# Fixed geminal amplitudes from the singlet and triplet cusps

**Conventions.** Atomic units, energies in hartree. The reference is a closed-shell determinant of real orthonormal spatial orbitals $i,j,k,l,m$, with Fock operator $F$ and $F_{12}=F(1)+F(2)$. Orbitals are smooth away from the nuclei. Products are $|ij\rangle=\phi_i(\mathbf r_1)\phi_j(\mathbf r_2)$, and sums over $ij$ run over ordered pairs. $P$ swaps the spatial coordinates, $P|ij\rangle=|ji\rangle$, and $P_\pm=(1\pm P)/2$.

The correlation factor $f$ is a smooth function of $r=r_{12}\ge0$ with unit slope, $f'(0)=1$; examples are $r$ and $-e^{-\gamma r}/\gamma$. With $O$ and $O'$ the projectors on the occupied and virtual orbitals of a finite basis,

$$Q=(1-O_1)(1-O_2)(1-O'_1O'_2).$$

The doubles part of the cluster operator is specified by the pair functions

$$u_{ij}=\sum_{ab}t^{ij}_{ab}\,|ab\rangle+Qf\sum_{kl}c^{ij}_{kl}\,|kl\rangle ,$$

where $a,b$ are virtual orbitals of the basis. The geminal amplitudes form the matrix $C_{kl,ij}=c^{ij}_{kl}$. Energies are evaluated at second order.

## Problem 1. The cusp of a partial wave

Two electrons meet away from all other particles. Scale their repulsion to $\lambda/r$. For a partial wave $r^\ell(a_0+a_1r+\dots)Y_{\ell\mu}$ of their relative motion, find $a_1$ at first order in $\lambda$. Specialise to singlet and triplet pairs.

**Solution.** The reduced mass is $1/2$, so the relative motion is governed by $-\nabla_r^2+\lambda/r$. The other terms of the Hamiltonian are regular at $r=0$ and add nothing of order $r^{\ell-1}$ to this wave. From

$$\nabla_r^2\,(r^\kappa Y_{\ell\mu})=[\kappa(\kappa+1)-\ell(\ell+1)]\,r^{\kappa-2}Y_{\ell\mu},$$

the Schrödinger equation at order $r^{\ell-1}$ reads $-2(\ell+1)a_1+\lambda a_0=0$. The first-order function therefore has

$$a_1^{(1)}=\frac{a_0^{(0)}}{2(\ell+1)}. \tag{1}$$

$P$ reverses the relative coordinate and multiplies the wave by $(-1)^\ell$. A singlet is spatially symmetric, so its lowest allowed wave is $\ell=0$. A triplet is antisymmetric, with lowest wave $\ell=1$. The cusp coefficients of these waves are

$$c_+=\tfrac12\quad\text{(singlet)},\qquad c_-=\tfrac14\quad\text{(triplet)}.$$

## Problem 2. Amplitudes in spatial orbitals

Choose $c^{ij}_{kl}$ so that $u_{ij}$ has the s-wave and p-wave cusps belonging to the zeroth-order function $|ij\rangle$.

**Solution.** A function smooth in the Cartesian coordinates has the powers $r^\ell,r^{\ell+2},\dots$ in wave $\ell$, hence $a_1=0$. The conventional part of $u_{ij}$ is a finite sum of products of smooth one-electron functions. So is the part $(1-Q)f|kl\rangle$ removed by the projector. Neither contributes to $a_1$.

In $f=f(0)+r+O(r^2)$, the linear term turns the $a_0$ of the function it multiplies into an $a_1$. The s wave of $|ij\rangle$ lies in $P_+|ij\rangle$ and the p wave in $P_-|ij\rangle$. Equation (1) is thus met for both by

$$C=\tfrac12P_++\tfrac14P_-=\tfrac38+\tfrac18P,$$

that is,

$$\boxed{c^{ij}_{kl}=\tfrac38\,\delta_{ik}\delta_{jl}+\tfrac18\,\delta_{il}\delta_{jk}} \tag{2}$$

Check: $|ii\rangle$ receives $3/8+1/8=1/2$, and the same-spin combination $|ij\rangle-|ji\rangle$ receives $3/8-1/8=1/4$.

## Problem 3. The spin sum as a trace

Assume that $F$ maps the occupied space and the virtual space of the basis each into itself (generalised and extended Brillouin conditions). Write the geminal part of the second-order Hylleraas functional for any real $C$ that commutes with $P$.

**Solution.** By assumption $Q$ commutes with $F_{12}$. The conventional and geminal parts of $u_{ij}$ are orthogonal, so $F_{12}$ does not couple them and their energies add.

Take canonical orbitals first. A normalised pair $\Phi$ with orbital-energy sum $\epsilon$ and correction $u$ contributes

$$2\langle u|r^{-1}|\Phi\rangle+\langle u|F_{12}-\epsilon|u\rangle$$

to the functional. Insert $u=QfC\Phi$ and define matrices on the occupied products:

$$V_{kl,ij}=\langle kl|fQr^{-1}|ij\rangle,\qquad X_{kl,ij}=\langle kl|fQf|ij\rangle,$$

$$B_{kl,ij}=\langle kl|fQF_{12}Qf|ij\rangle,\qquad \mathcal F_{kl,ij}=F_{ki}\delta_{lj}+\delta_{ki}F_{lj}.$$

The spin-orbital pairs regroup into one singlet for each $i\le j$ and three triplets for each $i<j$. Their spatial parts are orthonormal bases of the ranges of $P_+$ and $P_-$. The sum over pairs is therefore a trace with weight $P_++3P_-=2-P$:

$$E=\operatorname{Tr}\left[(2-P)\left(2C^{\mathsf T}V+C^{\mathsf T}BC-C^{\mathsf T}XC\mathcal F\right)\right]. \tag{3}$$

## Problem 4. Direct and exchange weights

Insert (2) into (3). Find the weights of the direct elements $A_{ij,ij}$ and exchange elements $A_{ji,ij}$ of each matrix $A$.

**Solution.** The operators $f$, $Q$, $r^{-1}$ and $F_{12}$ commute with $P$. Hence $V$, $B$, $X$ and $\mathcal F$ commute with $P$ and with $C=C^{\mathsf T}$. Cyclic invariance of the trace gives

$$E=\operatorname{Tr}\left[2(2-P)CV+(2-P)C^2W\right],\qquad W=B-\tfrac12(X\mathcal F+\mathcal FX).$$

Multiply within each symmetry, using $P_\pm^2=P_\pm$ and $P_+P_-=0$:

$$(2-P)C=\tfrac12P_++\tfrac34P_-=\tfrac58-\tfrac18P,$$

$$(2-P)C^2=\tfrac14P_++\tfrac3{16}P_-=\tfrac7{32}+\tfrac1{32}P.$$

Since $\operatorname{Tr}(PA)=\sum_{ij}A_{ji,ij}$, the energy is $E=\sum_{ij}e_{ij}$ with

$$\boxed{e_{ij}=2\left(\tfrac58V_{ij,ij}-\tfrac18V_{ji,ij}\right)+\tfrac7{32}W_{ij,ij}+\tfrac1{32}W_{ji,ij}} \tag{4}$$

The factor 2 is that of the linear term in the Hylleraas functional. In canonical orbitals both elements of $W$ are those of $B-(\epsilon_i+\epsilon_j)X$, so $B$ and $X$ share the weights $7/32$ and $1/32$.

## Problem 5. Localised orbitals

Show that (2) and (4) hold after a real orthogonal transformation $U$ of the occupied orbitals, with $E$ unchanged. Resolve the pair energies into singlet and triplet parts.

**Solution.** All pair matrices transform with $U\otimes U$, which leaves the trace (3) unchanged. Moreover $U\otimes U$ commutes with $P$, so $C$ keeps the elements (2). The Fock matrix need no longer be diagonal, and $W$ must be built with

$$(X\mathcal F)_{kl,ij}=\sum_m\left(X_{kl,mj}F_{mi}+X_{kl,im}F_{mj}\right)$$

and its transpose $\mathcal FX$.

For $i=j$, direct and exchange elements coincide:

$$e_{ii}=V_{ii,ii}+\tfrac14W_{ii,ii}. \tag{5}$$

For $i\ne j$, put $A^\pm=A_{ij,ij}\pm A_{ji,ij}$. Then $e_{ji}=e_{ij}$ and

$$e_{ij}+e_{ji}=\left(V^++\tfrac14W^+\right)+3\left(\tfrac12V^-+\tfrac1{16}W^-\right). \tag{6}$$

Each bracket has the form $2c_\pm V^\pm+c_\pm^2W^\pm$, which recovers the two cusp coefficients of Problem 1.

## Problem 6. Bond pairs in a model of CH₄

Model the valence shell of the process gas CH₄ by eight electrons with $F(1)=-\frac12\nabla_1^2+\frac12\omega^2r_1^2$, centred on carbon, where $\omega$ is an assumed frequency. The ground orbital $\phi_s$ and the three p orbitals are occupied. Form four bond orbitals

$$\phi_i(\mathbf r_1)=\tfrac12\left(1+\sqrt{2\omega}\;\mathbf d_i\cdot\mathbf r_1\right)\phi_s(\mathbf r_1),$$

with the tetrahedral bond directions $\mathbf d_i=(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$. Resolve $|ij\rangle$ into states of relative motion.

**Solution.** Let $\tau=\mathbf d_i\cdot\mathbf d_j$, which is $3$ within a bond and $-1$ between bonds. The overlap is $(1+\tau)/4=\delta_{ij}$. The Fock matrix is $F_{ij}=\omega(3+5\tau)/8$, with off-diagonal elements $-\omega/4$.

In the coordinates

$$\mathbf R=\sqrt{\omega/2}\,(\mathbf r_1+\mathbf r_2),\qquad \mathbf x=\sqrt{\omega/2}\,(\mathbf r_1-\mathbf r_2),$$

$F_{12}$ separates into two oscillators. The relative states $|n\ell\rangle$ have energies $\omega(2n+\ell+\frac32)$. Their normalised radial functions are positive multiples of $x^\ell L_n^{\ell+1/2}(x^2)e^{-x^2/2}$, with $L$ a Laguerre polynomial.

With $R_i=\mathbf d_i\cdot\mathbf R$ and $x_i=\mathbf d_i\cdot\mathbf x$,

$$|ij\rangle=\tfrac14(1+R_i+x_i)(1+R_j-x_j)\,|ss\rangle .$$

The product of the two brackets splits into the four terms below. In the density of $|ss\rangle$, the Cartesian components of $\mathbf R$ and $\mathbf x$ are independent Gaussians of variance $1/2$. The weight $p$ of a term is its mean square divided by 16.

| $n\ell$ | Term | Weight $p$ | $i=j$ | $i\ne j$ |
|---|---|---|---|---|
| 0s | $(1+R_i)(1+R_j)-\tau/2$ | $(25+4\tau+\tau^2)/64$ | $23/32$ | $11/32$ |
| 0p | $x_i(1+R_j)-x_j(1+R_i)$ | $(15-2\tau-\tau^2)/32$ | $0$ | $1/2$ |
| 0d | $\tau x^2/3-x_ix_j$ | $(27+\tau^2)/192$ | $3/16$ | $7/48$ |
| 1s | $\tau(\frac32-x^2)/3$ | $\tau^2/96$ | $3/32$ | $1/96$ |

The two s terms interfere. The 0s term has mean 1 over $\mathbf R$, and $|1s\rangle=\sqrt{2/3}\,(\frac32-x^2)|0s\rangle$, so their cross weight is $q=\tau/(16\sqrt6)$.

Let $A$ be a rotationally invariant operator on the relative motion, with elements $A^\ell_{\nu\nu'}=\langle\nu\ell|A|\nu'\ell\rangle$. Its even and odd parts are

$$A_{\rm e}=p_{0s}A^s_{00}+p_{1s}A^s_{11}+q\,(A^s_{01}+A^s_{10})+p_{0d}A^d_{00},\qquad A_{\rm o}=p_{0p}A^p_{00}.$$

Because $P=(-1)^\ell$,

$$A_{ij,ij}=A_{\rm e}+A_{\rm o},\qquad A_{ji,ij}=A_{\rm e}-A_{\rm o}. \tag{7}$$

## Problem 7. The model integrals

Take $f=r$. As a further model assumption, keep (4) but replace $Q$ by the projector on relative states with $n\ge n_0$, where $n_0\ge2$. This projector commutes with $P$ and $F_{12}$ and annihilates every occupied product. It does not remove products with a single occupied orbital. Find $V$ and $W$, and the best amplitude for each state $n$ separately.

**Solution.** $F_{12}$ maps the span of the occupied products into itself, so $W$ is the matrix of

$$fQF_{12}f-\tfrac12\left(fQfF_{12}+F_{12}fQf\right).$$

This form includes the off-diagonal Fock elements, and the centre-of-mass energy cancels from it. With $Q$ set to 1 it equals $\frac12[f,[F_{12},f]]=(f')^2=1$. Likewise $fr^{-1}=1$. Subtract the states $n<n_0$ and use $r=\sqrt{2/\omega}\,x$:

$$V^\ell_{\nu\nu'}=\delta_{\nu\nu'}-\sum_{n<n_0}\langle\nu\ell|x|n\ell\rangle\langle n\ell|x^{-1}|\nu'\ell\rangle,$$

$$W^\ell_{\nu\nu'}=\delta_{\nu\nu'}-2\sum_{n<n_0}(2n-\nu-\nu')\langle\nu\ell|x|n\ell\rangle\langle n\ell|x|\nu'\ell\rangle. \tag{8}$$

The frequency has cancelled. Termwise integration of the Laguerre polynomial gives, for $\kappa=-1,1,3$,

$$M_{n\ell}(\kappa)=\langle n\ell|x^\kappa|0\ell\rangle=\frac{\Gamma\left(\ell+\frac{3+\kappa}2\right)\Gamma\left(n-\frac\kappa2\right)}{\Gamma\left(-\frac\kappa2\right)\sqrt{n!\;\Gamma\left(\ell+\frac32\right)\Gamma\left(n+\ell+\frac32\right)}},$$

$$\langle ns|x^\kappa|1s\rangle=\sqrt{\tfrac23}\left[\tfrac32M_{n0}(\kappa)-M_{n0}(\kappa+2)\right].$$

For a pair in $|0\ell\rangle$ with amplitude $c$, a state $n\ge n_0$ contributes $2cM_{n\ell}(1)M_{n\ell}(-1)+4nc^2M_{n\ell}(1)^2$. Since $M_{n\ell}(1)/M_{n\ell}(-1)=-(\ell+1)/(2n-1)$, the minimum lies at

$$c=\frac1{2(\ell+1)}\left(1-\frac1{2n}\right).$$

As $n\to\infty$ this tends to the cusp value (1).

## Problem 8. Geminal energy of the CH₄ model

For an assumed cutoff $n_0$ = 3, evaluate the bond-pair energies and their sum. Compare with optimised $c_\pm$, and with the singlet amplitude $1/2$ used for all pairs.

**Solution.** Equations (7) and (8) give the model's elements, in hartree:

| Pair | $V$ direct | $V$ exchange | $W$ direct | $W$ exchange |
|---|---|---|---|---|
| within a bond | −0.0376 | −0.0376 | 0.0948 | 0.0948 |
| between bonds | −0.0119 | −0.00542 | 0.0363 | 0.00636 |

By (5), each of the four intrabond pairs contributes −0.0139 hartree. By (4), each of the six interbond pairs contributes $e_{ij}+e_{ji}$ = −0.0107 hartree. Equation (6) splits this into −0.00665 from the singlet and −0.00409 from the three triplets. The total geminal energy of the model is

$E=\sum_ie_{ii}+\sum_{i<j}(e_{ij}+e_{ji})$ = −0.120 hartree.

An interbond pair lowers the energy less than an intrabond pair does, but the six together supply the larger share, a fraction 0.537 of $E$.

Now let $C=c_+P_++c_-P_-$ with both coefficients free. For $A=V,W$ define the singlet and triplet sums $A_S=\sum_iA_{ii,ii}+\sum_{i<j}A^+$ and $A_T=\sum_{i<j}A^-$. Then

$$E(c_+,c_-)=2c_+V_S+c_+^2W_S+3\left(2c_-V_T+c_-^2W_T\right).$$

Both $W_S$ and $W_T$ are positive, so the minimum lies at $c_+=-V_S/W_S$ = 0.400 and $c_-=-V_T/W_T$ = 0.216. Its value is −0.127 hartree. The fixed amplitudes (2) recover a fraction 0.945 of it without any amplitude equation being solved.

With $c_+=c_-=1/2$, the exchange amplitude in (2) vanishes and the singlet energies stay the same. The triplet part of each interbond pair becomes $3(V^-+W^-/4)$ = 0.00304 hartree, which is positive, and the total rises to −0.0772 hartree. In this model the interbond triplets lower the energy with the amplitudes $3/8$ and $1/8$, and raise it with $1/2$ and $0$.

The triplet energy changes sign at $c_-$ = 0.432, twice its optimal amplitude and short of the singlet cusp value $1/2$. The figure shows the singlet and triplet parts of $E(c_+,c_-)$, each against its own amplitude, for $n_0$ = 3. Each cusp value lies somewhat above the optimal amplitude of its own parabola, 0.400 for the singlets and 0.216 for the triplets, but close enough that little energy is lost.

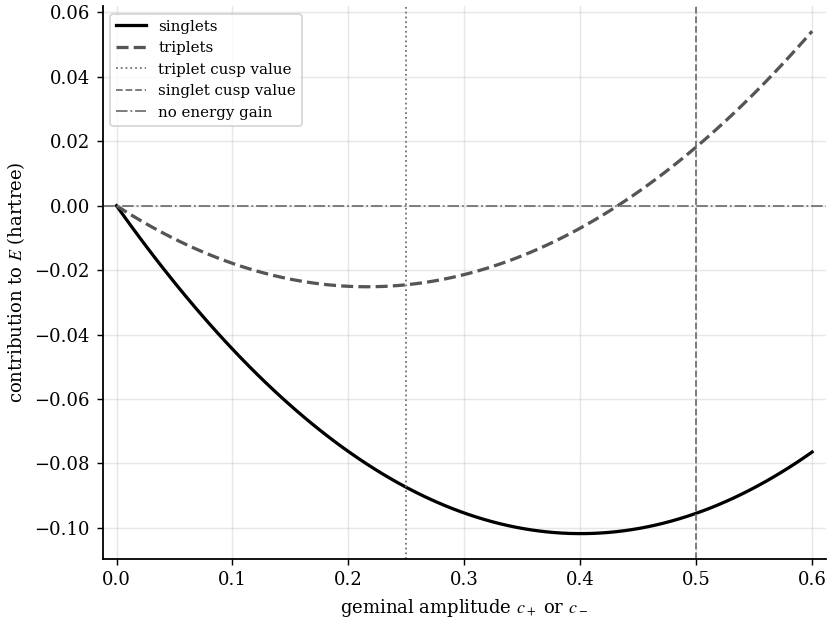

